Leakage penalty of a rough silicide interface

Student: A CoSi₂ film lies above a p–n junction, and the lower interface of the film is rough. Suppose I know the mean spacing between silicide and junction, and I know how leakage falls with spacing. Why can't I put the mean spacing into the leakage law?

Lecturer: Because the law is curved. Let the leakage fall exponentially with spacing, with decay length λ, and let half the area have spacing m + δ and the other half m − δ. The mean of the two exponentials is

½ exp[−(m + δ)/λ] + ½ exp[−(m − δ)/λ] = exp(−m/λ) cosh(δ/λ).

For δ > 0 the hyperbolic cosine exceeds 1. The thin half gains more current than the thick half loses, although the mean spacing is still m.

Student: Then I want the penalty for a Gaussian interface, and I want to see what it rests on.

PREMISES

Lecturer: First the geometry. Depth is counted downward from a flat reference plane, the silicon surface before silicidation. The junction is flat and lies at depth x_j. At lateral position r the lower interface of the silicide lies at depth t(r). The local spacing is

s(r) = x_j − t(r).

Where s is positive, silicon separates the silicide from the junction. Where s is zero or negative, the silicide has reached or pierced the junction.

Second, the local law. Reverse bias and temperature are fixed, and J denotes the magnitude of the leakage current per projected area. For s > 0,

J_loc(s) = J_s exp(−s/λ).   (1)

The constants J_s and λ are positive and have the same values over the whole contact.

Third, the statistics. The fraction of projected area with spacing between s and s + ds is p(s) ds, where

p(s) = exp[−(s − m)²/(2σ²)] / [σ √(2π)].   (2)

Here m is the mean spacing and σ > 0 its standard deviation.

Student: Two interfaces can have the same σ, one with long smooth waves and one with sharp spikes. Do they get the same answer?

Lecturer: If both have the distribution (2) with the same m and σ, then under premise (1) they do. The local current depends on the spacing at that point and on nothing else, so neither the slope nor the neighbourhood enters. All parts of the contact see the same bias and conduct in parallel, so their currents add:

J = (1/A) ∫ J_loc(s(r)) dA = ∫ p(s) J_loc(s) ds.   (3)

The second form groups together all area elements with the same spacing. Lateral wavelength drops out at that step.

Student: My contact is small. Its own area fractions needn't trace a smooth Gaussian.

Lecturer: Then read p(s) as the probability density of the spacing at any one point, over many nominally equal contacts. The expectation of an integral is the integral of the expectation, so (3) gives the mean leakage density over those contacts. Correlation between neighbouring points doesn't change that mean. It does affect how far a single contact can stray from it.

THE GAUSSIAN AVERAGE

Student: Equation (1) holds for positive s, but the Gaussian runs over all s. Which range do you integrate over?

Lecturer: I first extend (1) to all real s as a mathematical step, and call the result J_G. Afterwards I restore the correct edges and bound the difference. The extended average is

J_G = J_s ∫ exp(−s/λ) p(s) ds, with s from −∞ to ∞.

The exponent of the integrand is −(s − m)²/(2σ²) − s/λ. To complete the square, expand

(s − m + σ²/λ)² = (s − m)² + 2(s − m)σ²/λ + σ⁴/λ².

Divide by −2σ²:

−(s − m + σ²/λ)²/(2σ²) = −(s − m)²/(2σ²) − (s − m)/λ − σ²/(2λ²).

Now move the last term and the part m/λ to the other side:

−(s − m)²/(2σ²) − s/λ = −(s − m + σ²/λ)²/(2σ²) − m/λ + σ²/(2λ²).   (4)

The last two terms don't contain s and come out of the integral. What remains, with the prefactor 1/[σ √(2π)], is a normalised Gaussian of the same width σ, centred at

s* = m − σ²/λ.   (5)

Its integral over all s is 1. Therefore

J_G = J_s exp[−m/λ + σ²/(2λ²)].   (6)

A flat interface at the same mean spacing has J_flat = J_s exp(−m/λ). The penalty factor is

P = J_G/J_flat = exp[σ²/(2λ²)].   (7)

Student: The mean spacing has cancelled from P. Does a deeper junction not reduce the penalty?

Lecturer: It reduces the leakage, but it reduces the rough and the flat value by the same factor. Within (6), the ratio depends on σ/λ alone.

THE LOST SPACING

Student: A ratio of currents is hard to use in a depth budget. Can I have the penalty in nanometres?

Lecturer: Ask which flat interface leaks as much as the rough one. Call its spacing m_eff and set

J_s exp(−m_eff/λ) = J_s exp[−m/λ + σ²/(2λ²)].

The exponential is one-to-one, so the exponents are equal. Multiplying by −λ gives

m_eff = m − σ²/(2λ).   (8)

The rough interface acts as a flat one that has lost the spacing

Δ = σ²/(2λ).   (9)

Student: Hold on. Equation (5) says that the current is centred at m − σ²/λ. That is a shift of twice Δ. Why isn't the lost spacing σ²/λ?

Lecturer: Because s* tells you where the current flows, and m_eff tells you how much flows. Compare the integrand p(s) exp(−s/λ) at its peak s* with its value at m. The local exponential at s* is larger than at m by

exp[(m − s*)/λ] = exp(σ²/λ²).

But spacings near s* occupy less area than spacings near m, by the factor

p(s*)/p(m) = exp[−(σ²/λ)²/(2σ²)] = exp[−σ²/(2λ²)].

The product of the two factors is exp[σ²/(2λ²)], which is P. Rarity takes back half of the gain in the exponent. The integrand has the same width σ as p(s), so the ratio of peak heights is also the ratio of areas under the curves.

Student: Suppose I want the flat-interface leakage back without smoothing anything. How much deeper must the junction be?

Lecturer: Deeper by Δ, if the silicide depth, σ, J_s and λ stay fixed. The mean spacing becomes m + Δ, and the exponent in (6) becomes

−m/λ − σ²/(2λ²) + σ²/(2λ²) = −m/λ.

The alternative is to reduce σ. Since Δ is proportional to σ², halving σ leaves a quarter of the lost spacing.

THE EDGES OF THE GAUSSIAN

Student: Now the step I don't accept yet. You integrated the exponential over negative spacing, where it grows without limit. Is the result still about a junction?

Lecturer: We have to prove that. Define two pure numbers,

a = m/σ and b = s*/σ = m/σ − σ/λ.

The number a counts how many deviations the mean lies above zero spacing. The number b does the same for the centre of the current. Let Φ be the cumulative distribution of the standard normal variable, Φ(x) = ∫ exp(−z²/2) dz/√(2π) with z from −∞ to x. By (4), the part of the average that comes from s > 0 is J_G times the weight of a Gaussian centred at s*. With z = (s − s*)/σ the lower limit s = 0 becomes z = −b, so

part from s > 0: J_G Φ(b).   (10)

The extension to negative s therefore added the fraction Φ(−b) of J_G, and this fraction has to be taken out.

Student: And what do you put in its place? Where the silicide has pierced the junction, some current flows.

Lecturer: Let the pierced area carry the constant density κ J_s, with κ ≥ 0. Its area fraction is Φ(−a), so it contributes κ J_s Φ(−a). To compare this with J_G, note that

a² − b² = a² − (a − σ/λ)² = 2m/λ − σ²/λ².

Hence (6) can be written as

J_G = J_s exp[−(a² − b²)/2].   (11)

Relative to J_G, the pierced area contributes κ Φ(−a) exp[(a² − b²)/2].

Student: That has a growing exponential in it.

Lecturer: The tail probability cancels it. For x ≥ 0, substitute z = −x − u in the definition of Φ(−x):

Φ(−x) = exp(−x²/2) ∫ exp(−xu) exp(−u²/2) du/√(2π), with u from 0 to ∞.

In this range exp(−xu) ≤ 1, and the remaining Gaussian integral is ½. So

Φ(−x) ≤ ½ exp(−x²/2) for x ≥ 0.   (12)

Assume b ≥ 0. Then a = b + σ/λ is positive too, and (12) applies to both. The removed fraction obeys Φ(−b) ≤ ½ exp(−b²/2). The pierced contribution obeys

κ Φ(−a) exp[(a² − b²)/2] ≤ (κ/2) exp(−b²/2).   (13)

The two corrections have opposite signs, so the magnitude of their sum doesn't exceed the larger bound:

|J/J_G − 1| ≤ ½ max(κ, 1) exp(−b²/2).   (14)

This gives the condition a precise form. For a fixed κ, the result (6) holds when m − σ²/λ is far enough above zero, in units of σ, to make the right side of (14) small.

Student: I would have asked for m to be much larger than σ. Isn't that enough?

Lecturer: No. Take σ/λ = m/σ, with m/σ as large as you like. Then b = 0, and by (10) half of J_G comes from negative spacing. A short decay length pulls the centre of the current toward the junction even when little area lies there.

There is a second check. If κ ≤ 1, no point of the contact carries more than J_s, so the average can't exceed J_s either. Equation (6) would exceed J_s for σ² > 2λm. In that case s* = m − σ²/λ < −m, so b is negative and the condition has already ruled the case out.

Student: There is another edge. The silicide can't end above the reference plane, so s can't exceed x_j. The Gaussian doesn't know that.

Lecturer: Set all such points to t = 0, so that their spacing is x_j. The symbols m and σ then belong to the Gaussian before this cut. Define

d = (x_j − m)/σ and c = d + σ/λ.

The cut removes the part of J_G from s > x_j, which is the fraction Φ(−c), because x_j lies c deviations above s*. It puts back the density J_s exp(−x_j/λ) on the area fraction Φ(−d). Since

(c² − d²)/2 = (x_j − m)/λ + σ²/(2λ²),

the part put back, relative to J_G, is Φ(−d) exp[−(c² − d²)/2]. For m ≤ x_j both d and c are non-negative, and by (12) the removed and the restored part are each at most ½ exp(−c²/2). With both edges treated,

|J/J_G − 1| ≤ ½ max(κ, 1) exp(−b²/2) + ½ exp(−c²/2).   (15)

DOES THE SHAPE MATTER?

Student: You started with two spacings, m + δ and m − δ. Their standard deviation is δ. If I set δ = σ, do I get the same penalty as for the Gaussian?

Lecturer: To second order in σ/λ you do, but not beyond. Write x = σ/λ. The two-level interface has the penalty cosh x, the Gaussian one exp(x²/2). Their series are

cosh x = Σ x²ⁿ/(2n)! and exp(x²/2) = Σ x²ⁿ/(2ⁿ n!), with n = 0, 1, 2, …

Both begin with 1 + x²/2. For the other terms use

(2n)! = 2ⁿ n! · 1·3·5···(2n − 1) for n ≥ 1.

The product of odd numbers exceeds 1 from n = 2 on, so each later term of the Gaussian series is the larger one. The first difference is

x⁴/8 − x⁴/24 = x⁴/12.

The Gaussian has thin places beyond one deviation, and the two-level interface has none. So these two shapes have the same penalty to second order in σ/λ, and the full formula (7) rests on the Gaussian premise (2).

NUMERICAL ILLUSTRATION

Student: Let me try it for CoSi₂ on a junction at x_j = 100 nm. What else do I need?

Lecturer: The depth and roughness of the silicide, the two constants of the local law and the factor κ. We assume all of them, so the results describe a model contact and not a measured CoSi₂ film:

assumed mean silicide depth: 35 nm
assumed standard deviation σ: 12 nm
assumed decay length λ: 10 nm
assumed prefactor J_s: 0.01 A/cm²
assumed factor κ for pierced area: 100

Student: The mean spacing is m = x_j minus the mean silicide depth, which gives 65 nm. The current is centred at s* = m − σ²/λ = 50.6 nm.

Lecturer: Test the condition before you use the formula.

Student: I find b = s*/σ = 4.22 and c = 4.12. The right side of (15) is 0.0070, which is below one percent, even with the pierced area leaking κ times as strongly as J_s.

Lecturer: Then (6) may be used to that accuracy.

How much rougher could the interface become before (6) fails? The plot shows J/J_flat against σ for x_j = 100 nm, a mean silicide depth of 35 nm and λ = 10 nm, from (7) and with both edges treated, for κ = 100 and κ = 1. At your σ = 12 nm the curves coincide, but for larger σ the leakage with κ = 100 climbs above (7) well before b reaches zero, while with κ = 1 it falls below.

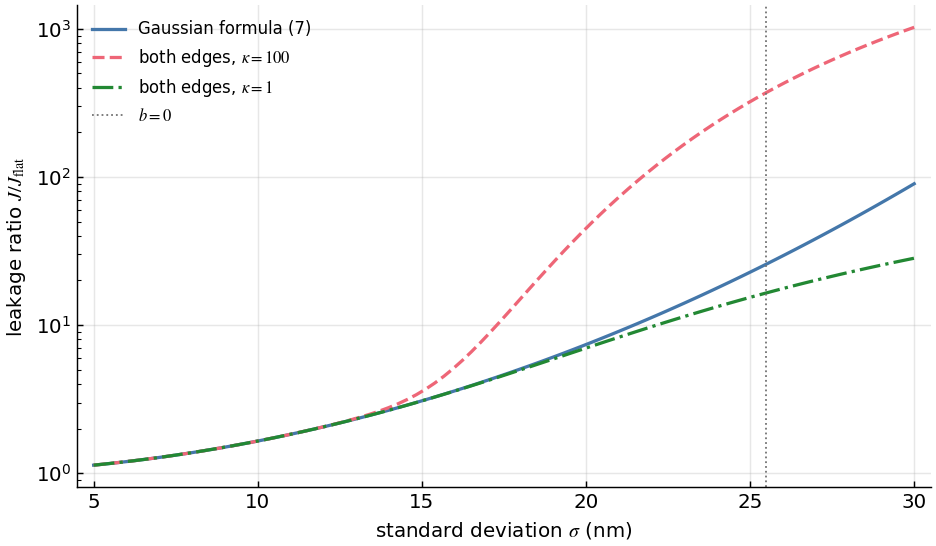

Student: A flat interface at the mean spacing would leak J_flat = 1.50 × 10⁻⁵ A/cm². The penalty factor is P = exp[σ²/(2λ²)] = 2.05. The rough interface leaks J_G = 3.09 × 10⁻⁵ A/cm².

Lecturer: And in the depth budget?

Student: The lost spacing is Δ = σ²/(2λ) = 7.20 nm. The rough contact leaks like a flat one with a spacing of 57.8 nm instead of 65 nm. To recover J_flat at the same roughness and silicide depth, the junction would have to lie at 107 nm.